\section{Logical effort of $n$-input NAND and NOR gates}

The logical effort $g$ of a gate input is the capacitance of that input divided by the input capacitance of an inverter with the same output drive. For static CMOS gates built from long-channel transistors the efforts per input are
\begin{equation}
g_{\mathrm{NAND}}=\frac{n+\mu}{1+\mu},\qquad
g_{\mathrm{NOR}}=\frac{1+n\mu}{1+\mu},
\label{eq:main}
\end{equation}
where $n$ is the number of inputs and $\mu$ is the ratio of pull-up width to pull-down width in an inverter whose two transistors drive equally. Problems 1 to 6 derive these formulas. Problems 7 and 8 apply them to a two-input NOR gate (NOR2) in a model 4H-SiC CMOS process.

\subsection{Premises and conventions}

\begin{itemize}
\item Carriers drift with constant channel mobility, $\mu_{\mathrm n}$ for electrons and $\mu_{\mathrm p}$ for holes. The gradual-channel description holds, and a transistor below threshold carries no current.
\item The thresholds are $V_T$ for n-channel and $-V_T$ for p-channel devices, with $0<V_T<V_{DD}/2$. They do not depend on the source-to-body voltage.
\item All transistors share the channel length $L$ and the oxide capacitance per area $C_{\mathrm{ox}}$. A gate of width $W$ has the capacitance $C_{\mathrm{ox}}LW$.
\item A drain of width $W$ at the output node adds $\gamma C_{\mathrm{ox}}LW$ to ground. The nodes inside a series stack have no capacitance, and gate-to-drain coupling is left out.
\item One input switches, as a step between 0 and $V_{DD}$. The other inputs are held high in a NAND gate and low in a NOR gate, so that the switching input controls the output.
\item Delay runs from the input step to the moment when the output crosses $V_{DD}/2$. In a path of several gates, each input waveform is replaced by a step at its own crossing of $V_{DD}/2$.
\item $(y)_+$ means $y$ for $y>0$ and 0 otherwise. The symbol $\mu$ without index is the width ratio.
\end{itemize}

\subsection{Problem 1: current of one transistor}

An n-channel transistor of width $W$ has its gate at $V_G$, its source at $V_S$ and its drain at $V_D\ge V_S$. Write its current as a difference of two terms, one for each end of the channel.

\textbf{Solution.} Where the channel potential is $V$, the mobile charge per area has the magnitude $C_{\mathrm{ox}}(V_G-V_T-V)_+$. Drift along the coordinate $x$ gives
\begin{equation}
I\,dx=\mu_{\mathrm n}C_{\mathrm{ox}}W\,(V_G-V_T-V)_+\,dV .
\end{equation}
The current is the same at each $x$. Integration from source to drain therefore yields
\begin{equation}
I=\frac{\mu_{\mathrm n}C_{\mathrm{ox}}W}{2L}\left[\phi(V_S)-\phi(V_D)\right],\qquad
\phi(V)=(V_G-V_T-V)_+^2 .
\label{eq:current}
\end{equation}
For $V_D\ge V_G-V_T$ the second term vanishes and the current no longer depends on $V_D$. Equation \eqref{eq:current} thus covers both the triode region and saturation.

\subsection{Problem 2: transistors in series}

A stack of $n$ n-channel transistors with widths $W_1,\dots,W_n$ has all gates at the same voltage $V_G$.

(a) Find the width $W_{\mathrm{eq}}$ of the single transistor that carries the same current between the same end voltages.

(b) Which widths give a required $W_{\mathrm{eq}}$ with the smallest total width?

\textbf{Solution.} (a) Let $V_0$ be the voltage at the source end of the stack, $V_n$ that at the drain end, and $V_1,\dots,V_{n-1}$ those of the inner nodes. The same current $I$ passes through each transistor, so \eqref{eq:current} gives
\begin{equation}
\frac{2LI}{\mu_{\mathrm n}C_{\mathrm{ox}}}\,\frac{1}{W_i}=\phi(V_{i-1})-\phi(V_i).
\end{equation}
In the sum over $i$ the inner terms cancel in pairs. What remains is $\phi(V_0)-\phi(V_n)$, the bracket of a single transistor with
\begin{equation}
\frac{1}{W_{\mathrm{eq}}}=\sum_{i=1}^{n}\frac{1}{W_i}.
\label{eq:series}
\end{equation}
The inner voltages have dropped out, so the rule holds at each output voltage, in the triode region and in saturation.

(b) The Cauchy--Schwarz inequality states
\begin{equation}
\Big(\sum_i W_i\Big)\Big(\sum_i \frac{1}{W_i}\Big)\ge n^2 ,
\end{equation}
with equality when all widths are equal. Hence $\sum_i W_i\ge n^2W_{\mathrm{eq}}$, and the minimum is reached with $W_i=nW_{\mathrm{eq}}$. A stack of $n$ equal transistors needs $n$ times the width of the single transistor in each position.

The same rules hold for p-channel stacks, with $\mu_{\mathrm p}$ for $\mu_{\mathrm n}$ and all voltages counted downward from $V_{DD}$.

\subsection{Problem 3: the equal-drive inverter and its delay}

An inverter has a pull-down transistor of width $W$ and a pull-up transistor of width $W_{\mathrm p}$. Its output node carries the total capacitance $C$.

(a) Find the ratio $\mu=W_{\mathrm p}/W$ for which rising and falling outputs have mirror-image waveforms.

(b) Calculate the delay.

\textbf{Solution.} (a) Let $U$ be the voltage across the conducting transistor. For a falling output $U$ is the output voltage $V$; for a rising output it is $V_{DD}-V$. With the gate fully switched, both currents have the form
\begin{equation}
I(U)=\frac{\beta}{2L}\left[(V_{DD}-V_T)^2-(V_{DD}-V_T-U)_+^2\right],
\end{equation}
where $\beta=\mu_{\mathrm n}C_{\mathrm{ox}}W$ for the pull-down and $\beta=\mu_{\mathrm p}C_{\mathrm{ox}}W_{\mathrm p}$ for the pull-up. The two functions agree when the two values of $\beta$ agree, so
\begin{equation}
\mu=\frac{W_{\mathrm p}}{W}=\frac{\mu_{\mathrm n}}{\mu_{\mathrm p}} .
\label{eq:mu}
\end{equation}

(b) In both directions $C\,dU/dt=-I(U)$, and $U$ falls from $V_{DD}$ to $V_{DD}/2$. With $v=U/V_{DD}$ and $a=V_T/V_{DD}$ the delay is
\begin{equation}
t=\frac{L\,C}{\mu_{\mathrm n}C_{\mathrm{ox}}W\,V_{DD}}\;s,\qquad
s=\int_{1/2}^{1}\frac{2\,dv}{(1-a)^2-(1-a-v)_+^2}.
\label{eq:delay}
\end{equation}
From $v=1$ down to $v=1-a$ the transistor is saturated, and this part contributes $2a/(1-a)^2$. Below $v=1-a$ the denominator is $v\,[2(1-a)-v]$, and partial fractions give
\begin{equation}
\int_{1/2}^{1-a}\frac{2\,dv}{v\,[2(1-a)-v]}
=\frac{1}{1-a}\left[\ln\frac{v}{2(1-a)-v}\right]_{1/2}^{1-a}
=\frac{\ln(3-4a)}{1-a}.
\end{equation}
Together,
\begin{equation}
s=\frac{2a}{(1-a)^2}+\frac{\ln(3-4a)}{1-a}.
\label{eq:s}
\end{equation}
The delay is proportional to $C/W$, and the number $s$ depends on the ratio $V_T/V_{DD}$ alone.

\subsection{Problem 4: from delay to logical effort}

A gate has pull-down and pull-up networks that each drive like those of an equal-drive inverter with pull-down width $W$. The switching input has the capacitance $C_{\mathrm{in}}$, the drains at the output add $C_{\mathrm d}$, and the external load is $C_{\mathrm L}$. Show that the delay has the form $t=\tau(gh+p)$ with $h=C_{\mathrm L}/C_{\mathrm{in}}$.

\textbf{Solution.} The matching inverter has the input capacitance
\begin{equation}
C_{\mathrm{inv}}=C_{\mathrm{ox}}LW(1+\mu).
\end{equation}
Let $\tau$ be the delay of this inverter when its output carries a total capacitance equal to $C_{\mathrm{inv}}$. Equation \eqref{eq:delay} gives
\begin{equation}
\tau=\frac{(1+\mu)L^2}{\mu_{\mathrm n}V_{DD}}\;s .
\label{eq:tau}
\end{equation}
Width and oxide capacitance have cancelled, so one $\tau$ serves all gates of the process. The gate itself has $C=C_{\mathrm L}+C_{\mathrm d}$ at its output, and its delay is
\begin{equation}
\frac{t}{\tau}=\frac{C_{\mathrm L}+C_{\mathrm d}}{C_{\mathrm{inv}}}=gh+p,\qquad
g=\frac{C_{\mathrm{in}}}{C_{\mathrm{inv}}},\qquad
p=\frac{C_{\mathrm d}}{C_{\mathrm{inv}}}.
\label{eq:linear}
\end{equation}
If all widths of the gate are multiplied by one factor, $C_{\mathrm{in}}$, $C_{\mathrm d}$ and $C_{\mathrm{inv}}$ grow by that factor, and $g$ and $p$ stay the same. For the inverter, $g=1$ and $p=\gamma$.

\subsection{Problem 5: the NAND gate}

Size an $n$-input NAND gate for the drive of the inverter with pull-down width $W$, and find $g$ and $p$.

\textbf{Solution.} The pull-down network is a stack of $n$ n-channel transistors. After the switching input has risen, all their gates are at $V_{DD}$, so Problem 2 applies and each transistor receives the width $nW$.

The pull-up network consists of $n$ p-channel transistors in parallel. When one input falls and the others stay high, one of these transistors conducts. It must supply the inverter's pull-up current alone and therefore has the width $\mu W$.

Each input is connected to one transistor of either kind, so
\begin{equation}
C_{\mathrm{in}}=C_{\mathrm{ox}}LW(n+\mu),\qquad
g_{\mathrm{NAND}}=\frac{n+\mu}{1+\mu}.
\label{eq:nand}
\end{equation}
The output node touches one n-channel drain of width $nW$ and $n$ p-channel drains of width $\mu W$. Their total width is $n(1+\mu)W$, and hence $p=n\gamma$.

\subsection{Problem 6: the NOR gate}

Repeat Problem 5 for an $n$-input NOR gate, and compare the two efforts.

\textbf{Solution.} Series and parallel connection change places. When one input rises and the others stay low, a single n-channel transistor discharges the output, so each has the width $W$. When the switching input falls, all $n$ p-channel gates are at 0 and the stack conducts. It must match a single transistor of width $\mu W$, so each member has the width $n\mu W$. Thus
\begin{equation}
C_{\mathrm{in}}=C_{\mathrm{ox}}LW(1+n\mu),\qquad
g_{\mathrm{NOR}}=\frac{1+n\mu}{1+\mu}.
\label{eq:nor}
\end{equation}
The output touches $n$ drains of width $W$ and one of width $n\mu W$, which again gives $p=n\gamma$.

Sum and difference of the two efforts are
\begin{equation}
g_{\mathrm{NAND}}+g_{\mathrm{NOR}}=n+1,\qquad
g_{\mathrm{NOR}}-g_{\mathrm{NAND}}=\frac{(n-1)(\mu-1)}{\mu+1}.
\label{eq:sumdiff}
\end{equation}
The sum does not contain $\mu$: a change of the mobility ratio moves effort from one gate type to the other. For $\mu>1$ and $n\ge2$ the NOR gate has the larger effort, because its stack is made of the transistors that are already the wider ones. As $\mu\to\infty$, $g_{\mathrm{NOR}}\to n$ and $g_{\mathrm{NAND}}\to1$.

\subsection{Problem 7: NOR2 in a model 4H-SiC process}

A model 4H-SiC CMOS process has the assumed width ratio $\mu=$ 7. Also assumed are the electron channel mobility 30 cm$^2$/(V\,s), the channel length 2 micrometres, the supply 15 V, the threshold magnitude 3 V and the drain factor $\gamma=$ 1. The reference inverter has a pull-down width of 4 micrometres.

(a) Size a NOR2 with the drive of this inverter and find its logical effort.

(b) Resize the NOR2 so that each input has the capacitance of the reference inverter. What happens to its drive?

(c) Find the delay of the NOR2 for a load of $h=$ 10 times its input capacitance.

\textbf{Solution.} (a) The widths follow from Problems 3, 5 and 6. The NAND2 is listed for comparison.

\begin{center}
\begin{tabular}{lcccc}
gate & n-channel & p-channel & width per input & $g$\\
 & (micrometres) & (micrometres) & (micrometres) & \\
\hline
inverter & 4 & 28 & 32 & 1\\
NAND2 & 8 & 28 & 36 & 1.125\\
NOR2 & 4 & 56 & 60 & 1.875
\end{tabular}
\end{center}

The logical effort of the NOR2 is
\begin{equation}
g_{\mathrm{NOR2}}=\frac{1+2\mu}{1+\mu},
\end{equation}
which is 1.875 here. At equal $h$ its effort delay $gh$ is 1.67 times that of the NAND2.

(b) All widths of the NOR2 are divided by $g_{\mathrm{NOR2}}$. The n-channel width becomes 2.13 micrometres and the p-channel width 29.9 micrometres. The drive is proportional to width, so it drops to the fraction $1/g_{\mathrm{NOR2}}$, or 0.533, of the inverter's.

(c) With $a=V_T/V_{DD}=$ 0.200, equation \eqref{eq:s} gives $s=$ 1.61, and \eqref{eq:tau} gives $\tau=$ 1.15 ns. The delay in units of $\tau$ is
\begin{equation}
d_1=g_{\mathrm{NOR2}}\,h+2\gamma ,
\end{equation}
which amounts to 20.75, or 23.8 ns. These times belong to the model, since they rest on its assumed parameters.

\subsection{Problem 8: one NOR2 or three simpler stages?}

By De Morgan's law, $\overline{A+B}=\overline{A}\cdot\overline{B}$. The NOR function can therefore be built from an inverter at each input, a NAND2 and an output inverter. Let this path have the same input capacitance $C_{\mathrm{in}}$ and the same load $C_{\mathrm L}=HC_{\mathrm{in}}$ as the single NOR2 of Problem 7(a).

(a) Find the smallest delay of the three-stage path.

(b) Above which $H$ is the path faster than the NOR2?

(c) Size the path for $H=$ 10.

\textbf{Solution.} (a) Stage $i$ has the effort delay $f_i=g_ih_i$. The load of each stage is the input of the next, so $h_1h_2h_3=H$, and
\begin{equation}
f_1f_2f_3=1\cdot g_{\mathrm{NAND2}}\cdot1\cdot H=g_{\mathrm{NAND2}}H .
\end{equation}
The inequality of arithmetic and geometric means gives $f_1+f_2+f_3\ge3(f_1f_2f_3)^{1/3}$, with equality at equal $f_i$. The drain terms are $\gamma$, $2\gamma$ and $\gamma$. The smallest delay in units of $\tau$ is
\begin{equation}
d_3=3\,(g_{\mathrm{NAND2}}H)^{1/3}+4\gamma .
\label{eq:path}
\end{equation}

(b) Set $z=(g_{\mathrm{NAND2}}H)^{1/3}$ and $\rho=g_{\mathrm{NOR2}}/g_{\mathrm{NAND2}}$. Then $g_{\mathrm{NOR2}}H=\rho z^3$, and $d_1=d_3$ becomes
\begin{equation}
\rho z^3-3z-2\gamma=0 .
\label{eq:cubic}
\end{equation}
The coefficients change sign once, so by Descartes' rule there is one positive root. The ansatz $z=A+B$ with $AB=1/\rho$ and $A^3+B^3=2\gamma/\rho$ satisfies \eqref{eq:cubic}, since $z^3=A^3+B^3+3ABz$. The numbers $A^3$ and $B^3$ solve a quadratic equation, and for $\gamma^2\rho\ge1$
\begin{equation}
z=\left(\frac{\gamma}{\rho}+\sqrt{\frac{\gamma^2}{\rho^2}-\frac{1}{\rho^3}}\right)^{1/3}
+\left(\frac{\gamma}{\rho}-\sqrt{\frac{\gamma^2}{\rho^2}-\frac{1}{\rho^3}}\right)^{1/3}.
\end{equation}
The model has $\gamma^2\rho=$ 1.67, so the condition is met. The result is $z=$ 1.60 and
\begin{equation}
H_{\mathrm c}=\frac{z^3}{g_{\mathrm{NAND2}}},
\end{equation}
that is, 3.62. For larger $H$ the left side of \eqref{eq:cubic} is positive and the three-stage path is faster.

How much delay does the better choice save as the load grows? The plot shows $d_1$ and the smallest path delay $d_3$ against $H$, with $\mu=$ 7 and $\gamma=$ 1 held fixed. The NOR2 delay rises along a straight line while the path delay flattens, so beyond the crossing at $H_{\mathrm c}=$ 3.62 the advantage of the three stages keeps growing.

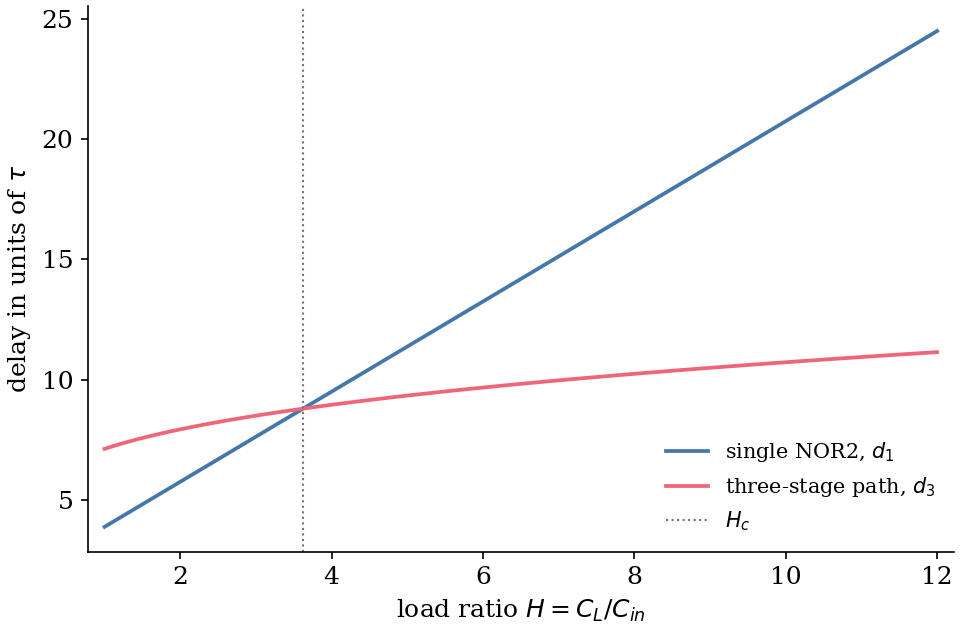

(c) Each stage has the effort delay $f=(g_{\mathrm{NAND2}}H)^{1/3}=$ 2.24. The first inverter has the gate width per input of the NOR2, 60 micrometres. The NAND2 receives $f$ times this width per input, and the output inverter $f/g_{\mathrm{NAND2}}$ times the width per input of the NAND2. Each value is then split in the ratio $1:\mu$ for an inverter and $2:\mu$ for the NAND2.

\begin{center}
\begin{tabular}{lccc}
stage & width per input & n-channel & p-channel\\
 & (micrometres) & (micrometres) & (micrometres)\\
\hline
input inverter & 60 & 7.50 & 52.5\\
NAND2 & 134 & 29.9 & 105\\
output inverter & 268 & 33.5 & 234
\end{tabular}
\end{center}

The path delay is $d_3=$ 10.7, or 12.3 ns, against 23.8 ns for the single NOR2. The gain is paid for in gate width: the path contains two input inverters, one NAND2 with two inputs and one output inverter, with a total of 657 micrometres, while the NOR2 has 120 micrometres.